# Does a pair loop in the exchanged photon matter for the 1s2s splitting of Fe$^{24+}$?

## Question

For two electrons in orbitals $a$ and $b$ of a nuclear Coulomb field, the Furry picture gives the one-photon-exchange shift of a single determinant as

$$\Delta E=\mathrm{Re}\sum_P(-1)^P\langle Pa\,Pb|I(\varepsilon_{Pa}-\varepsilon_a)|ab\rangle ,$$

$$I(\omega)=\alpha\,(1-\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2)\,\frac{e^{i|\omega|r_{12}}}{r_{12}}$$

in Feynman gauge. The derivation treats the photon between the electrons as free, although it can turn into an electron–positron pair and back. Where exactly does this assumption enter? And if I drop it, how far does the singlet–triplet splitting of 1s2s in Fe$^{24+}$ move?

## Answer

The assumption enters in one factor, the photon propagator. One pair loop in that line raises the splitting by the fraction

$$\frac{3\alpha}{20\pi}(Z\alpha)^2 ,$$

to leading order in $Z\alpha$. For Fe$^{24+}$ this is 0.390 meV on a splitting of 31.1 eV.

**Conventions.** I use $\hbar=c=1$ and $\alpha=e^2/4\pi$, with $m$ the electron mass. The nucleus is a static point charge $Z$. The binding potential and the orbitals stay fixed throughout. Pair loops in the nuclear field are separate diagrams, so the shift found here is that of the exchanged line alone.

### Where the assumption enters

The second-order term of the S-matrix contains two electron currents joined by the contraction $\langle 0|T A_\mu(x)A_\nu(y)|0\rangle$. If $A$ is a free field, the contraction in Feynman gauge is, for frequency $\omega$ and wave vector $\mathbf k$,

$$\frac{-i\,g_{\mu\nu}}{\omega^2-\mathbf k^2+i0}.$$

This is the step that assumes a free photon. The rest follows from it:

- The orbitals carry factors $e^{-i\varepsilon t}$, so the time integrals set $\omega$ to the transferred energy. It is zero in the direct term and $\pm(\varepsilon_a-\varepsilon_b)$ in the exchange term.
- Contracting $g_{\mu\nu}$ with the two Dirac currents gives $1-\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2$.
- The integral over $\mathbf k$ gives the radial factor:

$$4\pi\int\!\frac{d^3k}{(2\pi)^3}\,\frac{e^{i\mathbf k\cdot\mathbf r_{12}}}{\mathbf k^2-\omega^2-i0}=\frac{e^{i|\omega|r_{12}}}{r_{12}} .$$

### The first correction

Now let the photon form one pair, with the loop electrons themselves free of the nuclear field. With $Q^2=\mathbf k^2-\omega^2$, the propagator changes by

$$\frac1{Q^2}\;\to\;\frac{1+\Pi(Q^2)}{Q^2},$$

$$\Pi(Q^2)=\frac{2\alpha}{\pi}\int_0^1\!dx\,x(1-x)\ln\!\left[1+x(1-x)\frac{Q^2}{m^2}\right].$$

This is the standard one-loop function with on-shell renormalisation. It vanishes at $Q^2=0$, so $\alpha$ keeps its long-distance value. The loop also produces terms proportional to $k_\mu$ or $k_\nu$. They drop out because both orbitals solve the same Dirac equation with a local potential, which makes the transition currents conserved.

For $|Q^2|\ll m^2$ the logarithm can be expanded. Since $\int_0^1x^2(1-x)^2dx=1/30$,

$$\Pi(Q^2)\simeq\frac{\alpha}{15\pi}\,\frac{Q^2}{m^2}.$$

The factor $Q^2$ cancels the denominator of the propagator, and the Fourier integral becomes a delta function:

$$\delta I=\frac{4\alpha^2}{15m^2}\,(1-\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2)\,\delta^3(\mathbf r_{12}).$$

The frequency has disappeared. At this order the loop acts as a contact repulsion that is the same in the direct and exchange terms.

### From the kernel to the splitting

To leading order in $Z\alpha$ the orbitals are Schrödinger functions with momenta of order $\kappa=Z\alpha m$. Two simplifications follow:

- Each $\boldsymbol\alpha_i$ connects an upper spinor component with a lower one, smaller by order $Z\alpha$. The product $\boldsymbol\alpha_1\!\cdot\!\boldsymbol\alpha_2$ is therefore dropped.
- The exchange frequency has magnitude $3\kappa^2/8m$, so $|\omega|r_{12}$ is of order $Z\alpha$. In the expansion of $e^{i|\omega|r_{12}}/r_{12}$, the term linear in $\omega$ is a constant and vanishes by orthogonality of 1s and 2s. The next term is smaller than $1/r_{12}$ by order $(Z\alpha)^2$ and is dropped.

Let $J$ and $K$ be the direct and exchange integrals. The singlet needs two determinants, $|1s{\uparrow}\,2s{\downarrow}\rangle$ and $|1s{\downarrow}\,2s{\uparrow}\rangle$. Between them the interaction matrix is

$$\begin{pmatrix}J&-K\\-K&J\end{pmatrix}.$$

Its eigenvalues are $J-K$ for the triplet and $J+K$ for the singlet. The splitting $D$ is therefore twice the exchange integral $K$.

In momentum space $K$ depends on the transform of the overlap density $\psi_{1s}\psi_{2s}$:

$$\rho(k)=\frac{4\sqrt2\,\kappa^4k^2}{(k^2+\beta^2)^3},\qquad \beta=\tfrac32\kappa ,$$

$$K=\frac{2\alpha}{\pi}\int_0^\infty\!dk\,\rho(k)^2=\frac{2^4}{3^6}\,\alpha\kappa .$$

The loop inserts $\Pi(k^2)$ under this integral. The fractional change of $K$, and so of the splitting, is then

$$\frac{\delta K}{K}=\frac{\alpha}{15\pi}\,\frac{\langle k^2\rangle}{m^2},\qquad
\langle k^2\rangle=\frac{\int_0^\infty k^6(k^2+\beta^2)^{-6}dk}{\int_0^\infty k^4(k^2+\beta^2)^{-6}dk}=\beta^2 .$$

With $\beta^2=\tfrac94(Z\alpha m)^2$ this gives

$$\boxed{\frac{\delta D}{D}=\frac{3\alpha}{20\pi}\,(Z\alpha)^2}$$

**The same result in position space.** The triplet's spatial function is antisymmetric and vanishes at $\mathbf r_1=\mathbf r_2$, so the contact term leaves the triplet where it was. The singlet rises by

$$\delta E_S=\frac{8\alpha^2}{15m^2}\int\psi_{1s}^2\psi_{2s}^2\,d^3r,\qquad \int\psi_{1s}^2\psi_{2s}^2\,d^3r=\frac{\kappa^3}{3^4\pi}.$$

Dividing by $D$ reproduces the boxed fraction. The whole change of the splitting is therefore an upward shift of the singlet.

### Size in Fe$^{24+}$

Here $Z=$ 26 and $Z\alpha=$ 0.190.

| Quantity | Value |
|---|---|
| Splitting with a free photon, $D$ | 31.1 eV |
| Fractional change from the loop | 1.25 × 10⁻⁵ |
| Change of the splitting, expanded $\Pi$ | +0.390 meV |
| Change of the splitting, full $\Pi(k^2)$ | +0.382 meV |

The last row uses the same nonrelativistic orbitals and no expansion of the logarithm. It tests the step $|Q^2|\ll m^2$: the root-mean-square momentum $\beta$ corresponds to 145 keV, against an electron rest energy of 511 keV. The full function gives a slightly smaller shift than the expansion.

How does the error of the expansion grow with nuclear charge? The plot shows the change of the splitting against $Z$ for both forms of $\Pi$, with nonrelativistic orbitals throughout, so it tests only the expansion of the logarithm. The curves nearly coincide at iron and separate towards heavier nuclei, where the expansion increasingly overestimates the shift.

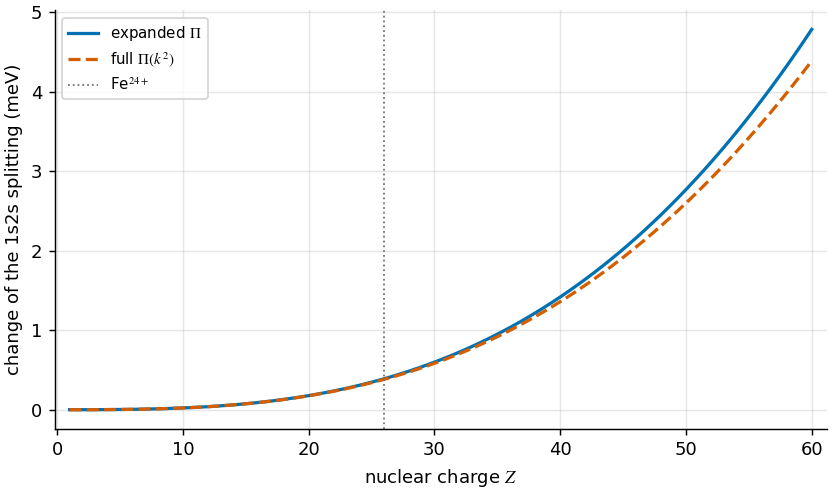

Since $D$ grows as $Z$ and the fraction as $Z^2$, the shift grows as $Z^3$. Within these premises, replacing the free photon line by one with a single pair loop changes the 1s2s splitting of Fe$^{24+}$ by less than one part in ten thousand.